## Appendix: Long-range exchange splitting of an exciton in an elongated dot

### Conventions and result

An exciton of a thin quantum well in the $xy$ plane is localised with a centre-of-mass envelope $F(\mathbf R)$, where

$$
\int d^2R\,|F(\mathbf R)|^2=1,\qquad F(\mathbf K)=\int d^2R\,F(\mathbf R)\,e^{-i\mathbf K\cdot\mathbf R},\qquad \int\frac{d^2K}{(2\pi)^2}|F(\mathbf K)|^2=1 .
$$

The two bright states have transition dipoles along $x$ and $y$, and their energies are $E_x$ and $E_y$. SI units and the time factor $e^{-i\omega t}$ are used. The background has refractive index $n$, and $q=n\omega/c$ is the light wavenumber at the exciton frequency $\omega$. A free well exciton with $\mathbf K=0$ has radiative lifetime $\tau_0$, defined by the decay of its population. Its amplitude then decays at the rate $\Gamma_0=1/(2\tau_0)$.

The splitting $\delta_1=E_x-E_y$ is

$$
\boxed{\;\delta_1=\frac{\hbar\Gamma_0}{q}\int\frac{d^2K}{(2\pi)^2}\,|F(\mathbf K)|^2\,\frac{K_x^2-K_y^2}{K}\;}
$$

when $|F(\mathbf K)|^2$ is even in $K_x$. The splitting vanishes if $|F(\mathbf K)|^2$ has a threefold or fourfold rotation axis. For an elliptical Gaussian envelope the lower line is polarised along the long axis.

The ellipse used in both derivations is

$$
F(\mathbf R)=\frac{1}{\sqrt{\pi ab}}\exp\!\left(-\frac{x^2}{2a^2}-\frac{y^2}{2b^2}\right),\qquad |F(\mathbf K)|^2=4\pi ab\,e^{-a^2K_x^2-b^2K_y^2},
$$

with $a>b$, so that $x$ is the long axis.

### First derivation: Coulomb energy of the transition charge

**Transition charge.** Let the free exciton $|\alpha,\mathbf K\rangle$ in a well of area $A$ have the transition polarisation $D\,\hat{\mathbf e}_\alpha e^{i\mathbf K\cdot\mathbf R}/\sqrt A$ per unit area, with the same real $D$ for $\alpha=x,y$. The localised state is the superposition of these states with weights $F(\mathbf K)/\sqrt A$. Its transition polarisation is therefore $D\,\hat{\mathbf e}_\alpha F(\mathbf R)$, and the associated sheet charge is

$$
\rho_\alpha(\mathbf R)=-D\,\partial_\alpha F(\mathbf R).
$$

**Exchange matrix.** The long-range part of electron–hole exchange is the Coulomb interaction between transition charges:

$$
W_{\alpha\beta}=\frac{1}{4\pi\varepsilon_0n^2}\iint d^2R\,d^2R'\,\frac{\rho_\alpha^*(\mathbf R)\,\rho_\beta(\mathbf R')}{|\mathbf R-\mathbf R'|}.
$$

The two-dimensional Fourier transform of $1/R$ is $2\pi/K$, and that of $\rho_\beta$ is $-iDK_\beta F(\mathbf K)$. Hence

$$
W_{\alpha\beta}=\frac{D^2}{2\varepsilon_0n^2}\int\frac{d^2K}{(2\pi)^2}\,|F(\mathbf K)|^2\,\frac{K_\alpha K_\beta}{K}.
$$

**Elimination of $D$.** The free exciton with $\mathbf K=0$ has total transition dipole $D\sqrt A$. Conservation of in-plane momentum restricts its emission to photons along $\pm z$. In a box of volume $AL_z$ the squared coupling to one such photon, polarised along the dipole, is

$$
|M|^2=D^2A\,\frac{\hbar\omega}{2\varepsilon_0n^2AL_z}=\frac{D^2\hbar\omega}{2\varepsilon_0n^2L_z}.
$$

For a background index without dispersion, the two directions together have $nL_z/(\pi\hbar c)$ modes per unit energy. Fermi's golden rule gives

$$
\frac1{\tau_0}=\frac{2\pi}{\hbar}\,|M|^2\,\frac{nL_z}{\pi\hbar c}=\frac{D^2\omega}{\varepsilon_0n\hbar c}.
$$

With $\Gamma_0=1/(2\tau_0)$ and $q=n\omega/c$ this becomes

$$
\frac{\hbar\Gamma_0}{q}=\frac{D^2}{2\varepsilon_0n^2},
$$

which is the prefactor of $W_{\alpha\beta}$. If $|F(\mathbf K)|^2$ is even in $K_x$, then $W_{xy}=0$. The eigenstates are polarised along $x$ and $y$, and $\delta_1=W_{xx}-W_{yy}$ is the boxed formula.

**Symmetry.** Let a rotation $S$ by $2\pi/N$ leave $|F(\mathbf K)|^2$ unchanged. The real symmetric matrix $W$ then commutes with $S$. If $\mathbf v$ is an eigenvector of $W$, so is $S\mathbf v$, with the same eigenvalue. Were the two eigenvalues different, $S\mathbf v$ would have to be parallel to $\mathbf v$, which is impossible for $N\ge3$. The eigenvalues are therefore equal, and the splitting vanishes for $N=3$ and $N=4$.

**Ellipse.** Inserting $1/K=(2/\sqrt\pi)\int_0^\infty ds\,e^{-s^2K^2}$ makes the integrals over $K_x$ and $K_y$ Gaussian:

$$
W_{xx}=\frac{\hbar\Gamma_0}{q}\,\frac{ab}{\sqrt\pi}\int_0^\infty\frac{ds}{(a^2+s^2)^{3/2}(b^2+s^2)^{1/2}} .
$$

$W_{yy}$ follows by exchanging $a$ and $b$. The difference is

$$
\delta_1=-\frac{\hbar\Gamma_0}{q}\,\frac{ab\,(a^2-b^2)}{\sqrt\pi}\int_0^\infty\frac{ds}{\left[(a^2+s^2)(b^2+s^2)\right]^{3/2}} .
$$

The integral is positive, so $\delta_1<0$ for $a>b$: the state polarised along the long axis lies lower.

### Second derivation: the exciton in its own electromagnetic field

**Field of a polarised sheet.** A sheet at $z=0$ carries the in-plane polarisation $\mathbf P\,e^{i\mathbf K\cdot\mathbf R-i\omega t}$ per unit area. On both sides the field varies as $e^{ik_z|z|}$ with $k_z=\sqrt{q^2-K^2}$, and $k_z=i\kappa$ with $\kappa=\sqrt{K^2-q^2}$ for $K>q$.

For $\mathbf P$ perpendicular to $\mathbf K$, the wave equation fixes the jump of the field derivative, $2ik_zE_T=-\mu_0\omega^2P_T$. Since $\mu_0\omega^2=q^2/(\varepsilon_0n^2)$,

$$
E_T=\frac{i\,q^2}{2\varepsilon_0n^2k_z}\,P_T .
$$

For $\mathbf P$ parallel to $\mathbf K$, the condition $\nabla\cdot\mathbf E=0$ outside the sheet gives $E_z=\mp KE_L/k_z$ above and below it. The sheet charge is $-iKP_L$, so Gauss's law reads $\varepsilon_0n^2(-2KE_L/k_z)=-iKP_L$, and

$$
E_L=\frac{i\,k_z}{2\varepsilon_0n^2}\,P_L .
$$

**Free exciton.** Near resonance let the exciton polarisation obey $(\omega_0-\omega)\mathbf P=S_0\mathbf E$, where $\omega_0$ is the frequency without the self-field and $S_0>0$ is a coupling constant. At $\mathbf K=0$ both field formulas give $\omega=\omega_0-iS_0q/(2\varepsilon_0n^2)$. The amplitude decay rate is thus

$$
\Gamma_0=\frac{S_0\,q}{2\varepsilon_0n^2}.
$$

At finite $\mathbf K$, with $k_z$ evaluated at the exciton frequency, the shifts are $-i\Gamma_0k_z/q$ for the longitudinal exciton and $-i\Gamma_0q/k_z$ for the transverse one. For $K>q$ they are real and equal to $\Gamma_0\kappa/q$ and $-\Gamma_0q/\kappa$. A single matrix contains both:

$$
\Omega_{\alpha\beta}(\mathbf K)=\frac{\Gamma_0}{q}\,\frac{K_\alpha K_\beta-q^2\delta_{\alpha\beta}}{\kappa},
$$

with $\kappa=-ik_z$ for $K<q$.

**Localised exciton.** In a lateral potential, $\omega_0$ becomes the centre-of-mass Hamiltonian divided by $\hbar$, and $F$ is one of its eigenfunctions, with frequency $\omega_F$. Setting $P_\alpha(\mathbf R)=p_\alpha F(\mathbf R)$ and projecting the equation of motion on $F$ gives

$$
(\omega-\omega_F)\,p_\alpha=\sum_\beta p_\beta\int\frac{d^2K}{(2\pi)^2}\,|F(\mathbf K)|^2\,\Omega_{\alpha\beta}(\mathbf K).
$$

The term with $\delta_{\alpha\beta}$ is common to both polarisations. For $|F(\mathbf K)|^2$ even in $K_x$ the off-diagonal element vanishes, and the complex splitting is

$$
\hbar(\omega_x-\omega_y)=\frac{\hbar\Gamma_0}{q}\int\frac{d^2K}{(2\pi)^2}\,|F(\mathbf K)|^2\,\frac{K_x^2-K_y^2}{\sqrt{K^2-q^2}} .
$$

The region $K<q$ contributes an imaginary part, which is a difference of radiative widths. The ratio $\Gamma_0/q=S_0/(2\varepsilon_0n^2)$ does not depend on $q$. In the static limit, $q\to0$ at fixed $\Gamma_0/q$, the root becomes $K$ and the boxed formula results.

**Symmetry.** Write $\mathbf K=K(\cos\varphi,\sin\varphi)$ and expand $|F(\mathbf K)|^2=\sum_m f_m(K)e^{im\varphi}$. The splitting of the $2\times2$ matrix is fixed by its elements proportional to $\cos2\varphi$ and $\sin2\varphi$, which select $m=\pm2$. An $N$-fold axis admits only those $m$ that are multiples of $N$. For $N=3$ and $N=4$ the terms $m=\pm2$ are absent, and the splitting is zero.

**Ellipse.** With $g(\varphi)=a^2\cos^2\varphi+b^2\sin^2\varphi$, the radial integral $\int_0^\infty K^2e^{-gK^2}dK=\sqrt\pi/(4g^{3/2})$ gives

$$
\delta_1=\frac{\hbar\Gamma_0}{q}\,\frac{ab}{4\sqrt\pi}\int_0^{2\pi}\frac{\cos2\varphi}{g(\varphi)^{3/2}}\,d\varphi .
$$

A quarter turn reverses the sign of $\cos2\varphi$, and $g(\varphi)-g(\varphi+\pi/2)=(a^2-b^2)\cos2\varphi$. For $a>b$, directions with $\cos2\varphi>0$ therefore have the larger $g$ and the smaller weight. Again $\delta_1<0$, and the lower line is polarised along the long axis.

### Elliptical model dot in an InGaAs well

Let $a/b=r$ and $\ell=\sqrt{ab}$. To first order in $\ln r$, the first ellipse formula gives

$$
\delta_1\simeq-\frac{3\sqrt\pi}{8}\,\frac{\hbar\Gamma_0}{q\ell}\,\ln r ,
$$

because $a^2-b^2\simeq2\ell^2\ln r$ and $\int_0^\infty ds/(\ell^2+s^2)^3=3\pi/(16\ell^5)$.

The axis ratio is $r=$ 1.2. The other inputs are assumed parameters of the model: $\ell=$ 15 nm, exciton energy $\hbar\omega=$ 1.3 eV, refractive index $n=$ 3.5 and free-exciton lifetime $\tau_0=$ 10 ps.

| Quantity | Model value |
|---|---|
| $a$ | 16.4 nm |
| $b$ | 13.7 nm |
| $q$ | 0.0231 nm⁻¹ |
| $\hbar\Gamma_0$ | 0.0329 meV |
| $\hbar\Gamma_0/q$ | 1.43 meV nm |
| $\delta_1$, full ellipse formula | −0.01153 meV |
| $\delta_1$, first order in $\ln r$ | −0.01153 meV |

The first-order value agrees with the full ellipse formula to within one part in a thousand.

The second derivation also gives the splitting before the static limit is taken. For $K>q$ the substitution $K^2=q^2+\kappa^2$ yields

$$
\mathrm{Re}\,\hbar(\omega_x-\omega_y)=\frac{\hbar\Gamma_0}{q}\,\frac{ab}{4\sqrt\pi}\int_0^{2\pi}\cos2\varphi\,\frac{(1+2q^2g)\,e^{-q^2g}}{g^{3/2}}\,d\varphi .
$$

Here $q\ell=$ 0.346, and the retarded splitting is −0.01206 meV, which is 1.046 times the static one.

How does retardation change the splitting as the dot grows? The plot shows the ratio of the retarded splitting to the static one against $\ell$, with $r=$ 1.2, $\hbar\omega=$ 1.3 eV and $n=$ 3.5 held fixed. The ratio is close to 1 for the smallest dots, rises to a maximum slightly above $\ell=1/q=$ 43.4 nm and then falls.

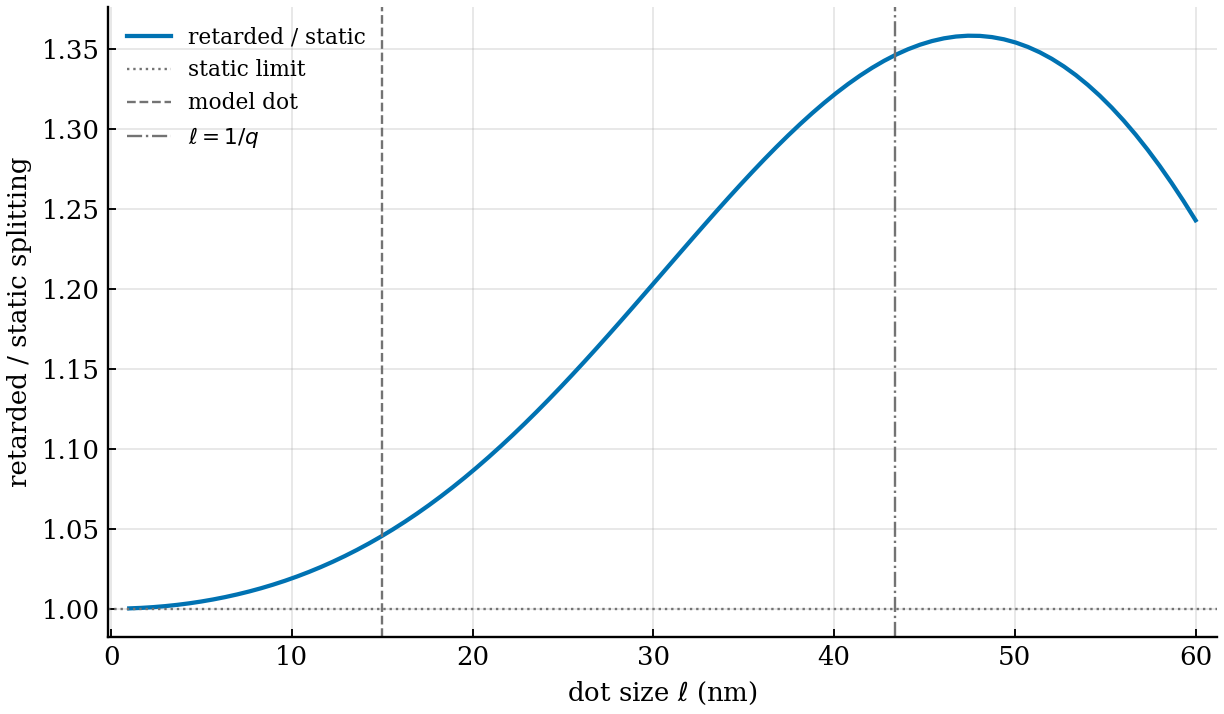

### What each route assumes

**Both routes** assume that:

- the well is a sheet, so its thickness is small compared with the lengths $1/K$ that contribute to the integral;
- the background index is the same on both sides and in the dot;
- localisation acts on the centre of mass alone and leaves the relative motion of electron and hole as in the free well exciton;
- both polarisations have the same envelope and the same dipole strength, and short-range exchange is isotropic in the plane;
- the coupling is small compared with the spacing of the centre-of-mass levels, so that $F$ is not mixed with other envelopes.

**The first route** further assumes an instantaneous Coulomb interaction, which requires $q\ll1/a$ and $q\ll1/b$. It takes the link between $D$ and $\tau_0$ from the golden rule, hence from weak coupling of the free exciton to a continuum of photons.

**The second route** assumes a linear, resonant response of the exciton to a classical field, with $\Gamma_0\ll\omega$ so that $q$ can be held at its value at the exciton frequency. It needs neither the golden rule nor a separate Coulomb interaction, since Maxwell's equations supply both the decay and the shift. The static condition enters at its last step.